# The power-law depth tail of primary recoils from a thin film

An ion crossing a thin film strikes some of its atoms and drives them into the substrate. The atoms set in motion by the ion itself are the primary recoils. We seek $Q(x)$, the number of primary recoils per unit area that come to rest deeper than $x$, and their concentration $c(x)=-dQ/dx$.

## Premises and kinematics

**Premise 1: beam and film.** Ions of mass $M_1$ and energy $E$ arrive along the surface normal with fluence $\Phi$. The film holds $N_f$ atoms of mass $M_2$ per unit area and is treated as the plane $x=0$. Ions keep their energy and direction across it, recoils leave it without loss, and $N_f$ stays constant during the implant.

**Premise 2: collisions.** Each collision is elastic and nonrelativistic, with a free atom at rest. The cross-section for transferring an energy between $T$ and $T+dT$ is

$$d\sigma=C\,E^{-m}\,T^{-1-m}\,dT,\qquad 0<T\le T_m, \tag{1}$$

where $C$ is a constant, $0<m<1$, and $T_m$ is the largest possible transfer. The number of recoils launched per unit area in this interval is $\Phi N_f\,d\sigma$.

**Premise 3: slowing down.** A homogeneous substrate fills $x>0$. A recoil follows a straight track in it and loses energy continuously along its path $\ell$, with a constant $K$:

$$-\frac{dT}{d\ell}=K\,T^{1-2m}. \tag{2}$$

**Premise 4: counting.** A stopped recoil stays where it is. Atoms set in motion by other recoils are not counted.

> **Predict.** Does a recoil that receives little energy leave along the beam or nearly parallel to the film?

Let the ion have momentum $p$, and let the recoil leave with momentum $p_2$ at an angle $\theta$ to the beam, with $\mu=\cos\theta$. Conservation of momentum and energy gives

$$\frac{p^2}{2M_1}=\frac{p^2+p_2^2-2pp_2\mu}{2M_1}+\frac{p_2^2}{2M_2}.$$

The nonzero root is $p_2=2M_2p\mu/(M_1+M_2)$, so

$$T=T_m\mu^2,\qquad T_m=\gamma E,\qquad \gamma=\frac{4M_1M_2}{(M_1+M_2)^2}, \tag{3}$$

with $0<\mu\le1$. Soft recoils leave nearly parallel to the film, and the hardest leave along the beam.

The stopping cross-section that belongs to (1) is

$$S=\int_0^{T_m}T\,d\sigma=\frac{C\gamma^{1-m}}{1-m}\,E^{1-2m}.$$

Equation (2) therefore has the energy dependence of the mean loss of a recoil whose own collisions follow a law of the form (1) with the same $m$.

Both derivations use the abbreviations

$$\sigma_0=\frac{C}{m}(ET_m)^{-m},\qquad Q_0=\Phi N_f\sigma_0,\qquad L=\frac{T_m^{2m}}{2mK},\qquad u=\frac{x}{L}. \tag{4}$$

## Route 1: count the collisions above a threshold

This route follows one recoil to its resting place and then counts the collisions that are hard enough to reach a given depth.

### Path length

Integrating (2) from the launch energy down to rest gives the range

$$R(T)=\int_0^T\frac{dT'}{K\,T'^{\,1-2m}}=\frac{T^{2m}}{2mK}=L\left(\frac{T}{T_m}\right)^{2m}.$$

> **Predict.** The range grows as $T^{2m}$. With what power of $T$ does the final depth grow?

### Depth

On a straight track the depth is the range times the direction cosine. By (3), $\mu=(T/T_m)^{1/2}$, which adds $1/2$ to the exponent:

$$x(T)=\mu R=L\left(\frac{T}{T_m}\right)^{(4m+1)/2}. \tag{5}$$

This function increases with $T$. The greatest depth is reached after a head-on collision and equals $x_{\max}=L$.

> **Predict.** What condition on $T$ is equivalent to stopping deeper than $x$?

### Threshold and count

Because (5) is increasing, a recoil stops beyond $x$ if and only if its launch energy exceeds

$$T_x=T_m\,u^{2/(4m+1)}.$$

Integrating (1) over the transfers above this threshold gives

$$Q(x)=\Phi N_f\,CE^{-m}\int_{T_x}^{T_m}T^{-1-m}\,dT=\Phi N_f\,\frac{C}{m}E^{-m}\left(T_x^{-m}-T_m^{-m}\right).$$

Taking out the factor $T_m^{-m}$ leaves $Q=Q_0[(T_x/T_m)^{-m}-1]$. Inserting $T_x$ gives the result, for $0<x\le x_{\max}$:

$$\boxed{Q(x)=Q_0\,x_{\max}^{\,q}\left(x^{-q}-x_{\max}^{-q}\right),\qquad q=\frac{2m}{4m+1}} \tag{6}$$

Beyond $x_{\max}$, $Q=0$. Differentiating (6) gives the concentration

$$c(x)=\frac{qQ_0}{x_{\max}}\left(\frac{x}{x_{\max}}\right)^{-1-q}. \tag{7}$$

> **Predict.** What is $q$ for $m=1/2$? What would it be if every recoil were sent straight along the beam?

For $m=1/2$, $q=1/3$ and $c\propto x^{-4/3}$. Setting $\mu=1$ in (5) would give $T_x\propto x^{1/(2m)}$ and hence an exponent $1/2$ for every $m$. The term $+1$ in the denominator of $q$ thus comes from the tilt of the tracks.

## Route 2: find the moments from a transport equation

This route calculates all the positive integer moments of the depth profile and then reconstructs the profile from them. It uses (1) to (4) and no result of Route 1.

### The transport equation

Let $F(x;T,\mu)$ be the probability density, in the sense of a generalised function, for the final depth of a recoil that starts at depth zero. For now $T$ and $\mu$ are independent variables. A recoil without energy stays in place, so $F(x;0,\mu)=\delta(x)$.

> **Predict.** After a short first step $\delta\ell$, how is the rest of the journey related to a fresh start?

The recoil has advanced by $\mu\,\delta\ell$, lost the energy $KT^{1-2m}\delta\ell$ and kept its direction. Since the substrate is homogeneous, the rest of the journey is a fresh start from a shifted origin:

$$F(x;T,\mu)=F\!\left(x-\mu\,\delta\ell;\;T-KT^{1-2m}\delta\ell,\;\mu\right).$$

The terms of first order in $\delta\ell$ give the backward transport equation

$$\mu\frac{\partial F}{\partial x}+KT^{1-2m}\frac{\partial F}{\partial T}=0. \tag{8}$$

### Moments for one recoil

Define $f_n(T,\mu)=\int x^nF\,dx$, and take $F$ to vanish fast enough at large $|x|$ for boundary terms to drop out. Multiply (8) by $x^n$ and integrate the first term by parts:

$$KT^{1-2m}\frac{\partial f_n}{\partial T}=n\mu f_{n-1}.$$

Normalisation gives $f_0=1$, and the initial condition gives $f_n(0,\mu)=0$ for $n\ge1$.

> **Predict.** Solve for $f_1$ and $f_2$. What is the pattern?

The first equation integrates to $f_1=\mu T^{2m}/(2mK)$. The recursion can then be written $\partial f_n/\partial T=nf_{n-1}\,\partial f_1/\partial T$. If $f_{n-1}=f_1^{\,n-1}$, its right side is the derivative of $f_1^{\,n}$, so by induction

$$f_n=f_1^{\,n}=L^n\mu^n\left(\frac{T}{T_m}\right)^{2mn}.$$

### Moments of the whole profile

The film launches recoils with $T=T_m\mu^2$. In terms of direction, (1) becomes

$$d\sigma=2m\,\sigma_0\,\mu^{-1-2m}\,d\mu,$$

and for these recoils $f_n=L^n\mu^{n(4m+1)}$. The moments $I_n=\int x^nc(x)\,dx$ are the sums of $f_n$ over the source:

$$I_n=2mQ_0L^n\int_0^1\mu^{n(4m+1)-2m-1}\,d\mu=\frac{2m\,Q_0L^n}{n(4m+1)-2m}.$$

Dividing numerator and denominator by $4m+1$ gives

$$I_n=Q_0L^n\,\frac{q}{n-q},\qquad q=\frac{2m}{4m+1}. \tag{9}$$

Here $q$ appears as the position of a pole in $n$. For $0<m<1$ it lies between $0$ and $2/5$, so the integral converges for every $n\ge1$ and diverges for $n=0$.

> **Predict.** What does the behaviour of (9) at large $n$ say about the greatest depth? Which function has moments proportional to $1/(n-q)$?

### Reconstruction

The concentration is non-negative, and it vanishes for $x<0$ because all recoils move forwards. Any finite amount lying beyond $(1+\epsilon)L$, with $\epsilon>0$, would make $I_n/L^n$ grow at least as fast as $(1+\epsilon)^n$. By (9) this ratio tends to zero, so the profile is confined to $0\le x\le L$.

On that interval the identity

$$\int_0^1u^n\,u^{-1-q}\,du=\frac{1}{n-q}$$

shows that $c=(qQ_0/L)\,u^{-1-q}$ has the moments (9).

Hausdorff's moment theorem states that a finite non-negative measure on a bounded interval is fixed by its moments of order $0,1,2,\dots$ The measure $x\,c(x)\,dx$ is finite and has the moments $I_1,I_2,I_3,\dots$, so the profile just found is the unique one for $x>0$. It extends to $x_{\max}=L$, and

$$Q(x)=qQ_0\int_u^1u'^{\,-1-q}\,du'=Q_0\left(u^{-q}-1\right).$$

This is (6), with the same exponent and the same prefactor.

## What each route assumes

**Both routes** rest on Premises 1 to 4, so their agreement checks the mathematics and leaves the premises untested. Since (6) grows without bound as $x\to0$, the premise of constant $N_f$ restricts it to depths at which $Q\ll N_f$. Treating the film as a plane restricts it to depths large compared with the film thickness.

**Route 1** needs the final depth to be a single-valued, increasing function of the energy transfer. Normal incidence, the elastic relation (3), straight tracks and continuous slowing down together supply this property. The threshold argument itself holds for any cross-section and any range law that keep the property; the power laws serve to evaluate the integrals.

**Route 2** does not invert a relation between depth and energy, and so does not need that relation to be monotonic. It needs a homogeneous substrate for (8), finite moments for (9), and a bounded interval for Hausdorff's theorem. It obtains the bounded interval from the moments themselves.

> **Predict.** Suppose that recoils of equal energy travel unequal distances. Does the exponent $q$ survive? Does the end point?

Let the straight path be $\xi R(T)$, where $\xi>0$ is a random factor with finite moments and a distribution independent of $T$ and $\mu$. Angle brackets denote averages over $\xi$. In Route 2, each $I_n$ gains a factor $\langle\xi^n\rangle$ and keeps its denominator $n-q$. Route 1 applies to each value of $\xi$ separately, with $L$ replaced by $\xi L$, and averaging gives

$$\frac{Q}{Q_0}=u^{-q}\left\langle\max\left(\xi^q-u^q,\,0\right)\right\rangle .$$

As $u\to0$ the average tends to $\langle\xi^q\rangle$, so the shallow profile keeps the exponent $q$. Recoils with $\xi>1$ can pass $L$, so the sharp end at $L$ depends on the single-valued range of Premise 3.

## Ti knocked into Si by As⁺

Take As⁺ ions of 100 keV at a fluence of 10¹⁴ cm⁻², with masses of 75 amu for As and 48 amu for Ti. We assume $m=1/2$, for which $S$ and the energy loss per unit path, $K$, are independent of energy. The liner and substrate are a model system with three further assumed parameters, and the results below are the model's:

- Ti areal density $N_f$ = 5 × 10¹⁵ cm⁻²;
- stopping cross-section of As on Ti, $S$ = 30 eV nm²;
- energy loss of Ti in Si, $K$ = 700 eV/nm.

Equation (3) gives $\gamma$ = 0.952 and $T_m$ = 95.2 keV. The mean energy loss of an ion in the film, which Premise 1 sets aside, is $N_fS$ = 1.5 keV, or 1.5 % of $E$.

Combining the expression for $S$ with (4) gives $\sigma_0=(1-m)S/(mT_m)$. For $m=1/2$, therefore,

$$x_{\max}=\frac{T_m}{K},\qquad Q_0=\frac{\Phi N_fS}{T_m},\qquad Q(x)=Q_0\left[\left(\frac{x_{\max}}{x}\right)^{1/3}-1\right].$$

The scales are $x_{\max}$ = 136 nm and $Q_0$ = 1.58 × 10¹² cm⁻². In the table, $T_x$ and $\theta$ are the launch energy and angle of a recoil that stops at $x$.

| $x$ (nm) | $T_x$ (keV) | $\theta$ (degrees) | $Q$ (cm⁻²) | $c$ (cm⁻³) |
|---|---|---|---|---|
| 5 | 10.5 | 71 | 3.16 × 10¹² | 3.16 × 10¹⁸ |
| 10 | 16.7 | 65 | 2.19 × 10¹² | 1.25 × 10¹⁸ |
| 50 | 48.9 | 44 | 6.24 × 10¹¹ | 1.47 × 10¹⁷ |
| 100 | 77.6 | 25 | 1.70 × 10¹¹ | 5.82 × 10¹⁶ |

The recoils beyond 5 nm amount to 0.063 % of the film, so every row satisfies $Q\ll N_f$.

> **Predict.** Would a plot of $\ln Q$ against $\ln x$ have slope $-1/3$?

The constant term in (6) makes it steeper:

$$-\frac{d\ln Q}{d\ln x}=\frac{q}{1-u^q}.$$

At 10 nm this quantity is 0.574. By (7), the concentration has the logarithmic slope $-4/3$ throughout $0<x<x_{\max}$.

> **Predict.** Does doubling the ion energy at fixed fluence put more Ti or less beyond a given depth?

Doubling $E$ doubles $x_{\max}$ and halves $Q_0$, so the coefficient $Q_0x_{\max}^{1/3}$ of the leading term falls as $E^{-2/3}$ while the profile lengthens. The number beyond 10 nm falls from 2.19 × 10¹² to 1.58 × 10¹² cm⁻², and the number beyond 100 nm rises from 1.70 × 10¹¹ to 3.12 × 10¹¹ cm⁻².

The depth $x$ runs along a logarithmic axis in the plot, which shows $Q(x)$ for $m=1/2$ at $E$ = 100 keV and at twice that energy, with $\Phi$, $N_f$, $S$ and $K$ held fixed. The two curves cross at 55 nm: doubling the energy leaves less Ti beyond any smaller depth and more beyond any greater depth that the recoils reach. The straight line of slope $-1/3$ is the leading term at 100 keV; the full result lies below it by $Q_0$ and falls ever more steeply as $x$ approaches $x_{\max}$ = 136 nm.

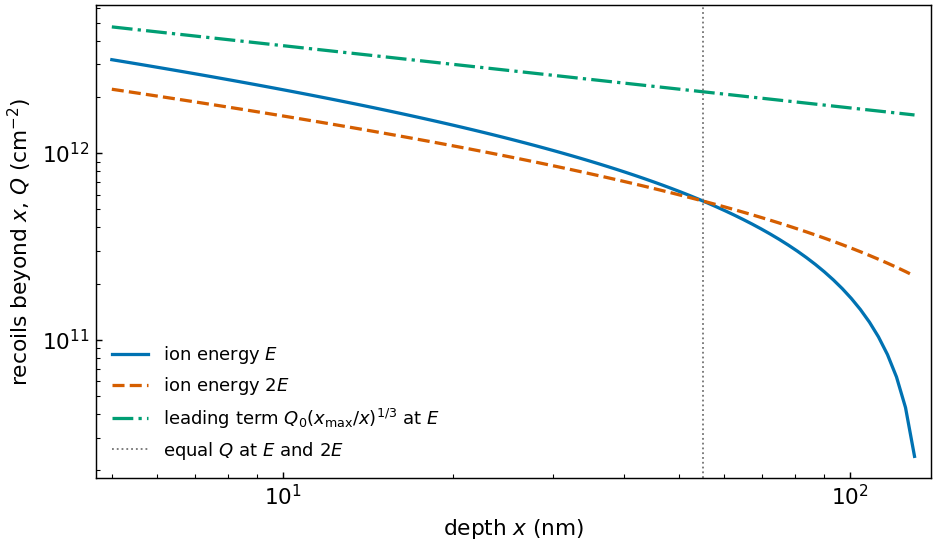

